# Supercell scaling of the longitudinal polar energy of a wire

The electrostatic energy of a longitudinal polar wave on a wire was evaluated from closed expressions for a model with a prescribed Gaussian charge profile and no electronic response. The dipole moment per length is $P_0\cos qz$, so the wire carries the line charge $qP_0\sin qz$. With the Coulomb kernel truncated on a cylinder, the wire interacts only with itself; with the bulk kernel, it also interacts with its periodic images in a square supercell of side $L$ (Fig. 1). The excess of a solid curve over the dashed one is therefore the image energy. Two parallel waves a distance $\rho$ apart interact through $2K_0(q\rho)$, where $K_0$ is a modified Bessel function, and every image distance is proportional to $L$. The excess per length must then follow

$$
\Delta\mathcal E(q,L)=\frac{P_0^2}{L^2}\,f(qL),\qquad f(0)=\pi ,
$$

with one function $f$ for all cells, apart from a factor due to the finite wire width that differs from 1 by less than 0.2% for $q\le0.1$ bohr$^{-1}$. Doubling $L$ and halving $q$ should divide the excess by four. On the vertical grid line at $q=0.1$ bohr$^{-1}$, the blue curve reads about $3.9\times10^{-2}$ and the dashed curve about $1.5\times10^{-2}$ hartree/bohr, an excess of $2.4\times10^{-2}$. The law then predicts $6\times10^{-3}$ for the red curve at $q=0.05$ bohr$^{-1}$ and $1.5\times10^{-3}$ for the yellow curve at $q=0.025$ bohr$^{-1}$. Adding each prediction to the dashed value at the same $q$ lands on the corresponding solid curve. The values must be subtracted, not the heights on the page, because the energy axis is logarithmic. The flat left-hand ends are the limit $f(0)=\pi$: once the wavelength far exceeds $L$, the images act together as a three-dimensional polarised medium, whose depolarisation energy does not vanish with $q$.

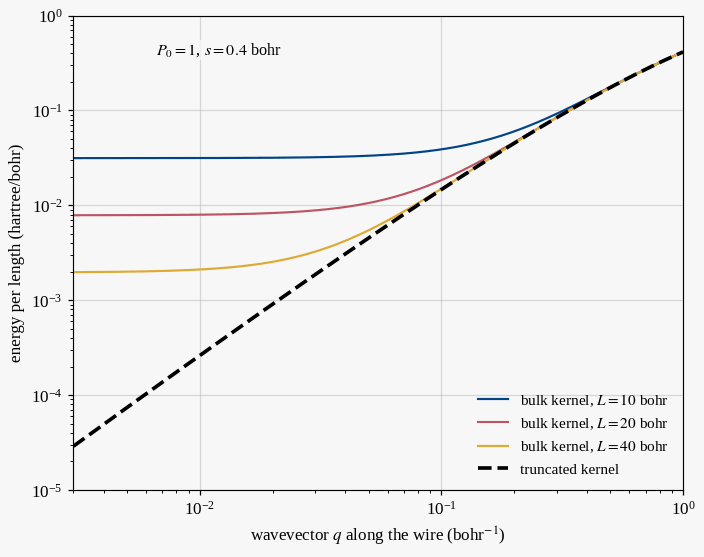

**Figure 1.** Electrostatic energy per length of a longitudinal polar wave on a wire, as a function of the wavevector $q$ along the wire. Solid curves: bulk Coulomb kernel in square supercells of side $L=10$ bohr (blue), 20 bohr (red) and 40 bohr (yellow). Black dashed curve: cylindrically truncated kernel, which gives the energy of the isolated wire. The dipole moment per length has amplitude $P_0=1$ in atomic units, and the charge has a Gaussian transverse profile of width $s=0.4$ bohr. Both axes are logarithmic. All energies scale as $P_0^2$, so a different amplitude shifts the four curves vertically by the same amount and leaves their separations unchanged.

The same law gives the energy in a cell that is not drawn. For $L=80$ bohr and $q=0.0125$ bohr$^{-1}$, the product $qL$ is again 1, and the blue excess at $q=0.1$ bohr$^{-1}$ has only to be divided by $8^2$, which gives $3.8\times10^{-4}$ hartree/bohr. The dashed curve, read just to the right of the grid line at $10^{-2}$ bohr$^{-1}$, supplies the energy of the isolated wire. The two contributions are nearly equal, so the bulk kernel would still give about twice the correct energy. In the blue cell at the same $qL$, the corresponding factor was 2.6: a cell with 64 times the cross-section has gained remarkably little. The reason lies in the slope of the dashed curve. Between $q=0.01$ and $0.1$ bohr$^{-1}$ it rises by a factor nearer to 60 than to the 100 of a pure $q^2$ law, because the isolated energy varies as $q^2\ln(1/qs)$ when $qs$ is small. At fixed $qL$, the factor $q^2$ falls exactly as fast as the image energy, and only the logarithm improves their ratio. Enlarging the cell at fixed $q$ is far more effective, since $K_0$ decays almost exponentially once $qL$ exceeds 1. Along the grid line at $q=0.1$ bohr$^{-1}$, the solid curves close in on the dashed one, and at $qL=4$ the remaining excess is only about 2%. This yields a working rule for the present wire: at $q\le0.1$ bohr$^{-1}$, a cell with $L=4/q$ keeps the image error in this energy at or below about 2%. For $q=0.02$ bohr$^{-1}$ that already means $L=200$ bohr, and the required side grows without bound as $q\to0$. The truncated kernel avoids this growth, because its cell need only be wide enough to separate the charge of one wire from that of its images, whatever the wavelength.